Dear colleague,

At the channel, a sharp boundary between two gate metals is spread over a width set by the oxide thickness $t$: the oxide field goes from one tenth to nine tenths of its total change within $(2\ln 9/\pi)\,t$. The six problems below build this result and then apply it to your boundary between n-gate and p-gate over 5 nm of SiO$_2$.

**Conventions.** The axis $x$ runs along the channel plane and crosses the gate boundary at $x=0$, with the n-gate at $x<0$ and the p-gate at $x>0$. The axis $y$ runs from the channel plane, $y=0$, to the gate, $y=t$. Nothing varies along the third direction. The elementary charge is $q>0$, the potential is $\phi$, and the field component is $E_y=-\partial\phi/\partial y$. The effective work function $\Phi$ is the energy from the metal's Fermi level up to $-q\phi$ just inside the oxide, so it contains the dipole of the metal/oxide interface. The step is $\Delta\Phi=\Phi_p-\Phi_n>0$.

**Premises.** The oxide is linear, isotropic and of uniform permittivity. The two metals touch and share one Fermi level. The channel plane is an equipotential.

## Problem 1. From work functions to a boundary-value problem

*Compare your stack with a reference stack that has the n-gate everywhere, at the same gate bias, with the same channel potential and the same fixed charge in the oxide. Which equations govern the difference of the two potentials?*

**Solution.** Let the common Fermi level of the gate be $\mu$. By the definition of $\Phi$, the potential at the gate side of the oxide is

$$\phi(x,t)=-\frac{\mu+\Phi(x)}{q}.$$

It is therefore lower under the p-gate than under the n-gate by $\Delta\Phi/q$.

Write $\psi=\phi-\phi_{\rm ref}$. Both potentials obey Poisson's equation with the same charge and the same permittivity, so the charge cancels in the difference:

$$\nabla^2\psi=0,\qquad \psi(x,0)=0,\qquad \psi(x,t)=-\frac{\Delta\Phi}{q}\,H(x),$$

where $H$ is the unit step. We seek the bounded solution. The permittivity and the fixed charge have both dropped out.

Far to the right the boundary values no longer depend on $x$, and the potential is linear in $y$: $\psi\to-\Delta\Phi\,y/(qt)$. The field change there is

$$\Delta E_\infty=\frac{\Delta\Phi}{qt}.$$

It is positive, so it points from the channel to the gate. Far to the left the field change is zero. What remains is the passage between these two values.

## Problem 2. The potential in the oxide

*Find $\psi(x,y)$ in closed form.*

**Solution.** Combine the coordinates into $z=x+iy$ and set

$$w=e^{\pi z/t}.$$

This analytic function maps the strip $0<y<t$ one-to-one onto the upper half of the $w$ plane. The edges go to the real axis as follows:

- the channel, $y=0$, becomes $w>0$;
- the n-gate, $y=t$ and $x<0$, becomes $-1<w<0$;
- the p-gate, $y=t$ and $x>0$, becomes $w<-1$.

The angle $\arg(1+w)$, taken between 0 and $\pi$, is the imaginary part of the analytic function $\ln(1+w)$, so it is harmonic. On the real axis it equals 0 for $w>-1$ and $\pi$ for $w<-1$. These are the required boundary values up to a factor, and hence

$$\psi(x,y)=-\frac{\Delta\Phi}{\pi q}\,\arg\!\left(1+e^{\pi(x+iy)/t}\right).$$

No other bounded solution exists. The difference of two such solutions would be a bounded harmonic function with zero boundary values except at finitely many points, and by Lindelöf's form of the maximum principle such a function vanishes.

Directly below the metal boundary, at $x=0$, we can use

$$1+e^{i\pi y/t}=2\cos\!\left(\frac{\pi y}{2t}\right)e^{i\pi y/(2t)}.$$

The angle is $\pi y/(2t)$, and $\psi(0,y)=-\Delta\Phi\,y/(2qt)$. On this line the potential change is half of that far under the p-gate, at every depth inside the oxide.

## Problem 3. The field at the channel

*Find the change $\Delta E(x)$ of the oxide field at $y=0$.*

**Solution.** Since $\partial w/\partial y=(i\pi/t)\,w$,

$$\frac{\partial}{\partial y}\arg(1+w)=\operatorname{Im}\!\left[\frac{i\pi}{t}\,\frac{w}{1+w}\right]=\frac{\pi}{t}\operatorname{Re}\frac{w}{1+w}.$$

At the channel $w=e^{\pi x/t}$ is real. With $\Delta E=-\partial\psi/\partial y$ the two minus signs cancel and so do the factors $\pi$:

$$\boxed{\;\Delta E(x)=\frac{\Delta\Phi}{qt}\,F(x),\qquad F(x)=\frac{1}{1+e^{-\pi x/t}}\;}$$

The share $F$ rises from 0 far under the n-gate to 1 far under the p-gate. It equals $1/2$ at the boundary and obeys $F(-x)=1-F(x)$, so the two sides are disturbed equally. Under the n-gate, $F<e^{-\pi|x|/t}$: the disturbance is bounded by an exponential with decay length $t/\pi$.

## Problem 4. The width

*Over what distance does the field change go from one tenth to nine tenths of its final value?*

**Solution.** Solve $F(x_p)=p$ for the position at which the share $p$ is reached:

$$e^{-\pi x_p/t}=\frac{1-p}{p}\quad\Longrightarrow\quad x_p=\frac{t}{\pi}\ln\frac{p}{1-p}.$$

For $p=9/10$ the logarithm is $\ln 9$, and for $p=1/10$ it is $-\ln 9$. The width is the difference of the two positions:

$$\boxed{\;W=\frac{2\ln 9}{\pi}\,t\;}$$

The prefactor is 1.399. The step $\Delta\Phi$ scales the whole curve and leaves $W$ unchanged. Under the stated premises, the oxide thickness is the one length on which the width depends.

## Problem 5. A metal boundary that is itself graded

*Suppose that interdiffusion turns the sharp step into a gradual one. Let $f(x)$ be the fraction of the step completed at $x$ on the gate. Find the share $S(x)$ of the field change at the channel, check the answer with a sinusoidal gate, and find the width for a linear ramp of length $a$.*

**Solution.**

**Superposition.** A strip of gate between $x'$ and $x'+dx'$ is the difference of two sharp steps. It contributes $f(x')\,[F(x-x')-F(x-x'-dx')]$. Summing over strips gives

$$S(x)=\int_{-\infty}^{\infty} f(x')\,g(x-x')\,dx',\qquad g(x)=\frac{dF}{dx}=\frac{\pi}{4t}\,\frac{1}{\cosh^2(\pi x/2t)}.$$

**Check with a sinusoid.** Let $f=\cos kx$ with $k>0$. Separation of variables gives an oxide potential proportional to $\cos kx\,\sinh ky/\sinh kt$. Its slope at $y=0$, multiplied by $t$, gives the share

$$S(x)=\frac{kt}{\sinh kt}\,\cos kx .$$

The kernel must reproduce this factor. Because $g$ is even, its factor is $J=\int g(x)\,e^{ikx}dx$. Close the contour along the line $\operatorname{Im}x=2t$, where $g$ repeats itself and the exponential gains $e^{-2kt}$. The vertical sides vanish because $g$ decays exponentially. One double pole lies inside, at $x=it$, where $g=-t/[\pi(x-it)^2]$ plus a regular part. The residue of the integrand is $-(t/\pi)\,ik\,e^{-kt}$, so

$$J\left(1-e^{-2kt}\right)=2\pi i\left(-\frac{ikt}{\pi}e^{-kt}\right)=2kt\,e^{-kt}\quad\Longrightarrow\quad J=\frac{kt}{\sinh kt}.$$

The two routes agree, which confirms the factor $\pi/t$ in $F$ without the conformal map.

The expansion $J=1-k^2t^2/6+\dots$ also gives the variance of $g$, which is $t^2/3$. For a gate profile that rises steadily from 0 to 1, the slope of $S$ is the convolution of $f'$ with $g$. The variances then add: if $f'$ has variance $\sigma^2$, the slope of the field profile has variance $\sigma^2+t^2/3$.

**Linear ramp.** Let $f$ rise linearly from 0 at $x=-a/2$ to 1 at $x=a/2$. This is an average over sharp steps placed evenly along the ramp:

$$S(x)=\frac1a\int_{-a/2}^{a/2}F(x-x')\,dx'=\frac{t}{\pi a}\ln\frac{1+e^{\pi(x+a/2)/t}}{1+e^{\pi(x-a/2)/t}}.$$

Put $b=\pi a/t$ and $X=e^{\pi x/t}$. The condition $S=9/10$ reads

$$1+Xe^{b/2}=e^{9b/10}\left(1+Xe^{-b/2}\right),$$

with the solution

$$X=\frac{e^{9b/10}-1}{e^{b/2}-e^{2b/5}}=\frac{\sinh(9b/20)}{\sinh(b/20)}.$$

The last step takes a factor $e^{9b/20}$ out of numerator and denominator. The symmetry $S(-x)=1-S(x)$ places the one-tenth point at the mirror position, so

$$W_a=\frac{2t}{\pi}\ln\frac{\sinh(9\pi a/20t)}{\sinh(\pi a/20t)}.$$

For $a\to0$ the ratio tends to 9 and $W_a$ returns to $W$. For $a\gg t$ the logarithm tends to $2\pi a/(5t)$ and $W_a\to 4a/5$, which is the width of the ramp itself between one tenth and nine tenths.

The full width $W_a$ is compared with its two limits, the sharp-step width $W$ and the ramp's own width $4a/5$, as functions of the ramp length, with all lengths in units of $t$. It lies above both, staying close to $W$ for short ramps and approaching $4a/5$ for long ones. Where the two limits cross, at $a/t$ = 1.75, the full width exceeds their common value by 39 %.

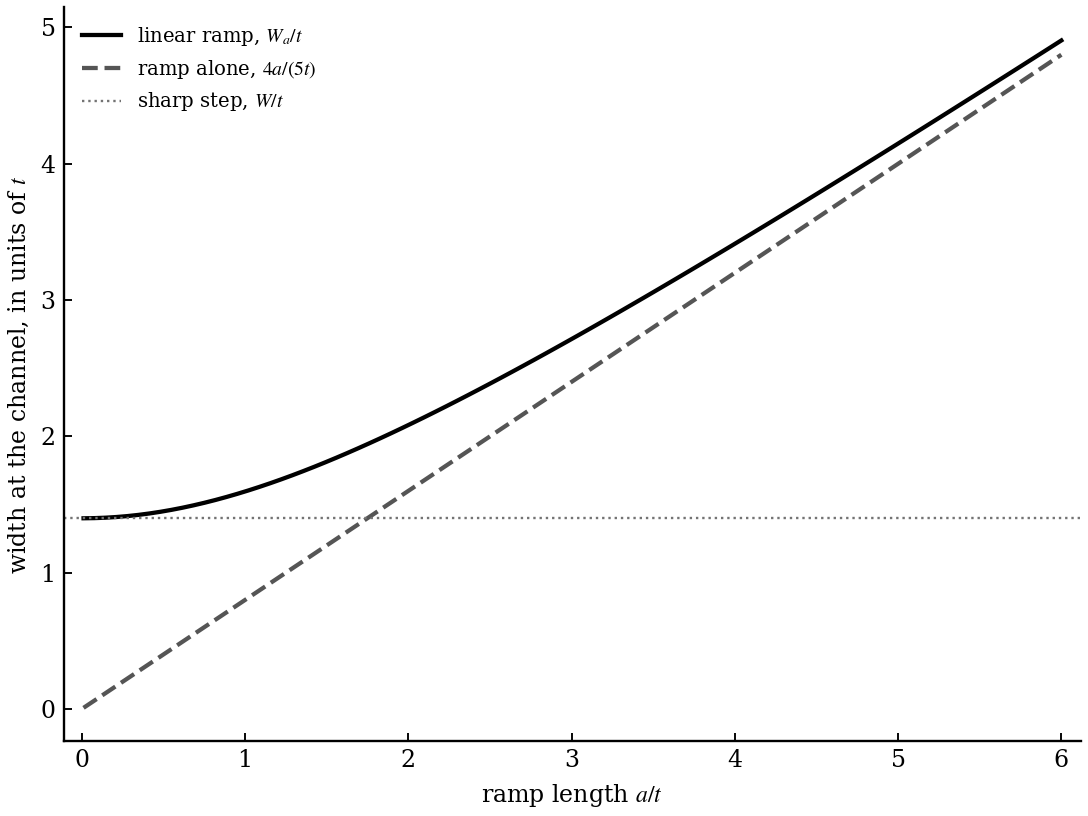

## Problem 6. Your boundary over the input-output oxide

*The oxide is 5 nm thick. Assume a work-function step of 1.0 eV. Find the width of the boundary at the channel, the local shift of threshold, and the distance from the boundary at which a device under the n-gate is shifted by 10 mV. Then repeat the width for a metal ramp of assumed length 4 nm.*

**Solution.**

**Width.** For the sharp step,

$$W=\frac{2\ln 9}{\pi}\,t,$$

which is 6.99 nm. Half of this width lies under each metal. The assumed work-function step does not enter.

**Field.** The total field change $\Delta\Phi/(qt)$ is 0.200 V/nm. At the channel directly below the metal boundary the change is half of that, 0.100 V/nm.

**Threshold.** Define the local threshold at $x$ as the gate bias at which the oxide field at the channel reaches a chosen value, with the channel held at its fixed potential. Raising the bias of both metals by $\delta V$ changes $E_y$ at the channel by $-\delta V/t$. To cancel $\Delta E(x)$ one needs $\delta V=t\,\Delta E(x)$, and so

$$\Delta V_T(x)=\frac{\Delta\Phi}{q}\,F(x).$$

The threshold rises from the n-gate side to the p-gate side. Its steepest slope is at $x=0$, where $g(0)=\pi/(4t)$ gives $\pi\Delta\Phi/(4qt)$, or 157 mV per nm. The model gives these values along the channel:

| $x/t$ | $x$ (nm) | share $F$ | $\Delta V_T$ (mV) |
|---|---|---|---|
| $-2$ | −10 | 0.00186 | 1.86 |
| $-1$ | −5 | 0.0414 | 41.4 |
| $0$ | 0 | 0.500 | 500 |
| $1$ | 5 | 0.959 | 959 |
| $2$ | 10 | 0.998 | 998 |

**Distance.** Under the n-gate, at a distance $d$ from the boundary, the shift is $(\Delta\Phi/q)/(1+e^{\pi d/t})$. Setting it equal to a tolerance $\delta<\Delta\Phi/(2q)$ gives

$$d=\frac{t}{\pi}\ln\!\left(\frac{\Delta\Phi}{q\delta}-1\right).$$

For $\delta$ = 10 mV this is 7.31 nm. Any point of the channel under the n-gate and farther from the boundary is shifted by less, because $F$ falls steadily into the n-gate side. By the symmetry of $F$, the same distance into the p-gate side brings the threshold to within the same tolerance of its p-gate value.

**Graded metal.** With the assumed ramp of 4 nm, the formula of Problem 5 gives $W_a$ = 7.64 nm. This exceeds the sharp-step width by 0.643 nm, which is less than the length of the ramp: the spread through the oxide and the spread in the metal do not simply add.

For your sharp n-gate to p-gate boundary over 5 nm of oxide, with the channel an equipotential, the electrostatic width at the channel is thus 6.99 nm.